\section*{The Miller factor of the gate--drain capacitance: a lost sign}

The gate--drain capacitance of an inverter joins two nodes that swing in opposite directions. The first attempt below is wrong: it drops that sign and concludes that an air-gap spacer slows the inverter down.

\subsection*{Model and charge balance}

The supply is $V_{DD}$ = 0.5 V. The output node has a constant capacitance $C_L$ to ground and a constant capacitance $C_{gd}$ to the input, summed over both transistors. At $t=0$ the input steps from 0 to $V_{DD}$, with the output initially at $V_{DD}$. From then on the transistors draw a constant net current $I$ out of the output node. The timing window opens just before the step and closes when the output reaches $V_{DD}/2$; its length is the delay $t_d$. The symbol $\Delta$ means the value at the end of the window minus the value at the start.

We assume $C_L$ = 100 aF and $I$ = 10 $\mu$A. We model $C_{gd}$ as a parallel-plate capacitor between the gates and the drain contacts, with an assumed total area $A$ = 10000 nm$^2$ and an assumed spacer thickness $s$ = 6 nm. An air gap of assumed width $g$ = 4 nm and unit relative permittivity lies in series with the remaining dielectric, of assumed relative permittivity $\varepsilon_r$ = 4:
\begin{equation}
C_{gd}=\frac{\varepsilon_0 A}{g+(s-g)/\varepsilon_r}.
\end{equation}
This gives 19.7 aF with the air gap and 59.0 aF for a solid spacer ($g=0$). All numerical results belong to this model.

The charge on the output node is $Q=C_LV_{out}+C_{gd}(V_{out}-V_{in})$, and $dQ/dt=-I$. Integration over a window with $\Delta V_{out}\neq0$ gives
\begin{equation}
(C_L+kC_{gd})\,\Delta V_{out}=-\int I\,dt,
\qquad
k=1-\frac{\Delta V_{in}}{\Delta V_{out}}.
\label{eq:k}
\end{equation}
Over that window $C_{gd}$ takes the same charge as a grounded capacitor $kC_{gd}$, where $k$ is the effective Miller factor. For constant current and a fall to half supply,
\begin{equation}
t_d=\frac{(C_L+kC_{gd})V_{DD}}{2I}.
\label{eq:delay}
\end{equation}

\subsection*{The wrong attempt}

The input swings by $V_{DD}$ and the output by $V_{DD}/2$, so the attempt writes
\begin{equation}
\frac{\Delta V_{in}}{\Delta V_{out}}=\frac{V_{DD}}{V_{DD}/2}=2.
\qquad\text{(wrong)}
\label{eq:slip}
\end{equation}
Then $k=-1$, and Eq.~\eqref{eq:delay} becomes
\begin{equation}
t_w=\frac{(C_L-C_{gd})V_{DD}}{2I}.
\qquad\text{(wrong)}
\label{eq:wrong}
\end{equation}
The wrong delay is 2.01 ps with the air gap and 1.02 ps with the solid spacer.

\subsection*{The symptom}

The air gap has reduced a capacitance at fixed current, yet the predicted delay has grown. Worse, Eq.~\eqref{eq:wrong} turns negative for $C_{gd}>C_L$: the output would cross half supply before the input had moved. The model allows any positive $C_{gd}$, and its output rests at $V_{DD}$ until $t=0$, so the formula contradicts its own premises.

\subsection*{The faulty line}

Equation~\eqref{eq:slip} inserts magnitudes where Eq.~\eqref{eq:k} requires signed changes. A positive ratio describes two plates moving in the same direction. Here the input rises while the output falls, so the ratio is negative.

\subsection*{The mended derivation}

With $\Delta V_{in}=+V_{DD}$ and $\Delta V_{out}=-V_{DD}/2$,
\begin{equation}
k=1-\frac{V_{DD}}{-V_{DD}/2}=3,
\qquad
t_d=\frac{(C_L+3C_{gd})V_{DD}}{2I}.
\label{eq:right}
\end{equation}
The voltage $V_{out}-V_{in}$ across the capacitor goes from $+V_{DD}$ to $-V_{DD}/2$, a change three times that of the output.

The waveform confirms this. A finite current removes no charge during an instantaneous step, so $Q$ is conserved and the output jumps above the supply by
\begin{equation}
V_k=\frac{C_{gd}}{C_L+C_{gd}}\,V_{DD},
\end{equation}
which is 82.2 mV with the air gap. The input then stays fixed, and the output falls at the rate $I/(C_L+C_{gd})$. It reaches half supply after
\begin{equation}
t_d=\frac{C_L+C_{gd}}{I}\left(\frac{V_{DD}}{2}+V_k\right)
=\frac{(C_L+3C_{gd})V_{DD}}{2I},
\end{equation}
in agreement with Eq.~\eqref{eq:right}.

Equation~\eqref{eq:k} also holds for a gradual input edge and a varying current. Let the window open with the two nodes on opposite rails, and let the input stay between the rails. If it has completed a fraction $f$ of its swing when the output reaches half supply, then $\Delta V_{in}/\Delta V_{out}=-2f$ and
\begin{equation}
k=1+2f,\qquad 0\le f\le1,\qquad 1\le k\le3.
\end{equation}
The upper limit applies when the input finishes before the output crosses half supply. For a falling input both changes reverse sign, and $k$ is the same.

\subsection*{Size of the error}

Subtracting Eq.~\eqref{eq:wrong} from Eq.~\eqref{eq:right} gives the shortfall for the step input:
\begin{equation}
t_d-t_w=\frac{2C_{gd}V_{DD}}{I},
\qquad
\frac{t_d-t_w}{t_d}=\frac{4C_{gd}}{C_L+3C_{gd}}.
\end{equation}

\begin{center}
\begin{tabular}{lcccc}
\hline
Spacer & $C_{gd}$ (aF) & $t_w$, wrong (ps) & $t_d$, correct (ps) & Shortfall (\%) \\
\hline
Air gap & 19.7 & 2.01 & 3.98 & 49.5 \\
Solid & 59.0 & 1.02 & 6.93 & 85.2 \\
\hline
\end{tabular}
\end{center}

With the air gap, the slip underestimates the delay by 1.97 ps. It also reverses the comparison of the spacers. The wrong formula charges the air gap a penalty of 0.984 ps, whereas in the model the air gap saves three times that amount: 2.95 ps, or 42.6\% of the delay with the solid spacer.

The reversal of the comparison holds for every gap width, as the plot of both delays against $g$ shows for fixed $s$ = 6 nm, $C_L$ = 100 aF, $I$ = 10 $\mu$A and $V_{DD}$ = 0.5 V. As the gap widens from a solid spacer to one made entirely of air, the correct delay $t_d$ falls while the wrong delay $t_w$ rises. They lie on opposite sides of the delay for the load alone, $C_LV_{DD}/(2I)$ = 2.50 ps, with $t_d$ always three times as far above it as $t_w$ is below.

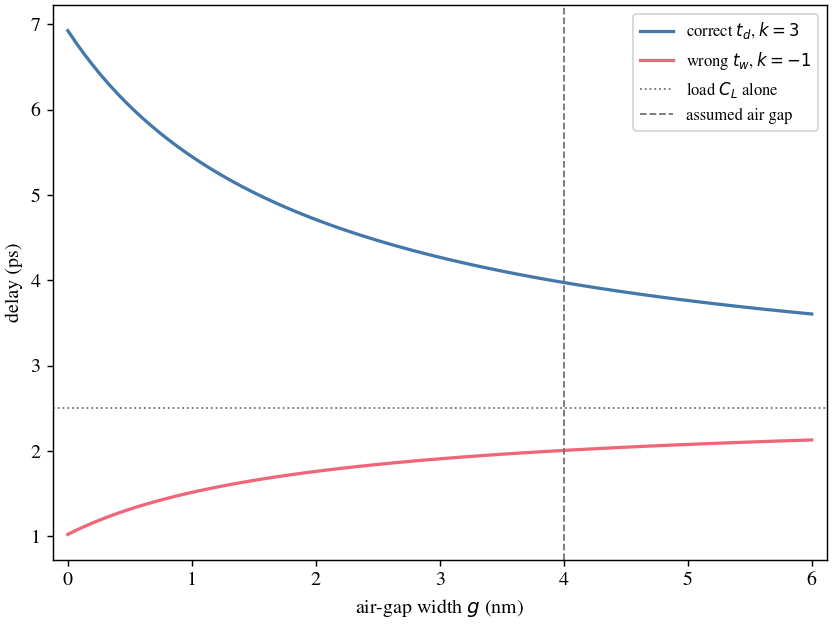

